Sheet resistance of a GaN channel layer beside an isolation trench

PROBLEM

A doped GaN channel layer with conducting thickness t = 200 nm has been mesa-etched. A straight isolation trench cuts through the whole conducting thickness. I land four probes in a line parallel to the trench edge, with equal spacing s = 10 µm, at distance d = 6 µm from the edge. I drive I = 50 µA into probe 1 and take it out at probe 4. Between the inner probes I read V = φ₂ − φ₃ = 17.4 mV.

(a) What are the sheet resistance Rs and the resistivity ρ?
(b) What would I report if I ignored the trench, and how much of the reading comes from the edge?
(c) How far from the edge must the line sit for the neglected edge to raise the reported Rs by a fraction ε = 0.01?
(d) The edge position is known to ±0.5 µm. What range of Rs follows?
(e) I land the same probes again at d′ = 30 µm with the same current. What reading should I expect?

PREMISES

I treat the layer as a half-plane with uniform, isotropic, ohmic sheet resistance. The potential does not vary through the thickness. The probes are points, the voltmeter draws no current, and no current crosses the trench edge or the lower face of the layer. All other mesa edges are taken to infinity. For ρ I also take the resistivity as uniform through the thickness.

DERIVATION

Step 1: one probe on an unbounded sheet.
The sheet current density K, in A/m, obeys K = −∇φ/Rs, with Rs in Ω (per square). A current I that enters at a point spreads evenly over a circle of circumference 2πr, so K = I/(2πr). Integration gives

φ(r) = −(I Rs/2π) ln(r/r₀),

where r₀ is an arbitrary reference length.

Step 2: the insulating edge.
I put the edge at y = 0 and the layer at y > 0. For a probe at (a, d) I add an image source of the same sign at (a, −d). With r₊ and r₋ the distances from the probe and from its image,

∂φ/∂y = −(I Rs/2π) [(y − d)/r₊² + (y + d)/r₋²].

On the edge r₊ = r₋ and y = 0, so the two terms cancel and no current crosses. The image lies outside the layer, so the current injected into the layer is still I.

For the source and sink together I require a bounded potential at infinity. Two solutions with the same probe currents then differ by a bounded harmonic function with zero normal slope at the edge. Reflected evenly across the edge, it is bounded and harmonic in the whole plane, hence constant by Liouville's theorem. A constant drops out of V, so the image solution gives the voltage.

Step 3: four probes.
The probes sit at x = 0, s, 2s and 3s, all at y = d. I need two image distances:

A = √(s² + 4d²), from the image of probe 1 to probe 2;
B = √(4s² + 4d²), from the image of probe 4 to probe 2.

Probe 1 is a source and probe 4 a sink, so r₀ cancels:

φ₂ = (I Rs/2π) [ln(2s/s) + ln(B/A)].

Probe 3 is the mirror position with source and sink exchanged, so φ₃ = −φ₂. Therefore

V/I = (Rs/π) [ln 2 + ½ ln((4s² + 4d²)/(s² + 4d²))].

With u = d/s I write this as

V/I = (Rs ln 2/π) F(u),
F(u) = 1 + ln[(4 + 4u²)/(1 + 4u²)]/(2 ln 2).

Two limits check it. For u → ∞ the logarithm vanishes and F → 1, the unbounded sheet. For u → 0 the logarithm becomes ln 4 and F → 2: at fixed I and Rs, a line on the edge reads twice the unbounded-sheet voltage. Between these limits

dF/du = −3u/[ln 2 · (1 + u²)(1 + 4u²)] < 0,

so F falls steadily as the line moves inward.

F leaves its upper limit 2 near the trench and settles towards 1 far from it, and the given probe line, at u = 0.600, sits on the steep part between the two. The curve shows F against u = d/s on a logarithmic axis, for four equally spaced probes parallel to the edge.

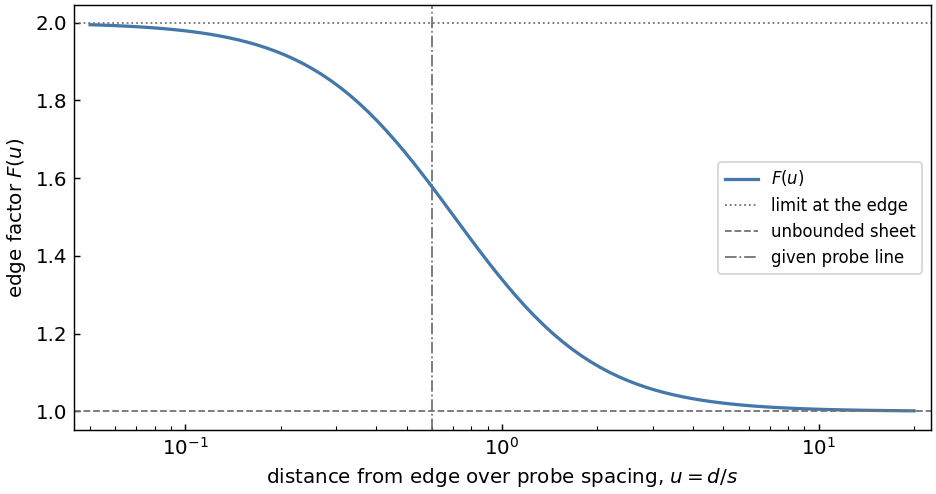

SOLUTION

(a) Sheet resistance and resistivity

u = 6 µm / 10 µm = 0.600
F(u) = 1.578
V/I = 17.4 mV / 50 µA = 348.0 Ω

Solving the formula for Rs:

Rs = (π/ln 2)(V/I)/F
= 4.532 × 348.0 Ω / 1.578
= 999.3 Ω per square.

The resistivity is

ρ = Rs t = 999.3 Ω × 2.00 × 10⁻⁵ cm = 0.0200 Ω cm.

(b) Ignoring the trench

Setting F = 1 gives

Rs,raw = (π/ln 2)(V/I) = 1577 Ω per square.

Since Rs,raw = F Rs, this is too high by 57.8 % of Rs. The reading splits as follows:

direct part: I Rs ln 2/π = 11.0 mV
edge part: (F − 1) I Rs ln 2/π = 6.38 mV

Their sum is the measured V.

(c) Distance for a chosen error

The fractional excess is ε = F − 1. I define q = 4^ε, so that ln q = 2ε ln 2. Then

(4 + 4u²)/(1 + 4u²) = q,
4 − q = 4u²(q − 1),
u = ½ √[(4 − q)/(q − 1)].

For ε = 0.01 this gives u = 7.31, so

d = u s = 7.31 × 10 µm = 73.1 µm.

Because F decreases with u, any larger distance gives a smaller excess.

(d) Uncertain edge position

I keep V/I fixed and evaluate F at both ends of the interval for d:

d = 5.50 µm: F = 1.619, Rs = 974.4 Ω per square
d = 6.50 µm: F = 1.540, Rs = 1024 Ω per square

A larger assumed d means a smaller edge correction and hence a larger inferred Rs. Since F is monotonic, these two values bound the result. Relative to the value in (a), the shifts are −2.5 % and +2.5 %.

(e) Second landing

At d′ = 30 µm, u′ = 3 and F(u′) = 1.056. With I and Rs unchanged, the voltage scales with F:

V′ = V F(u′)/F(u) = 17.4 mV × 1.056/1.578 = 11.6 mV.

This prediction uses the nominal d and d′. If those distances and the readings are correct, a different V′ would mean that at least one of the premises fails.

RESULT

With the edge included, the layer has Rs = 999 Ω per square and ρ = 0.0200 Ω cm.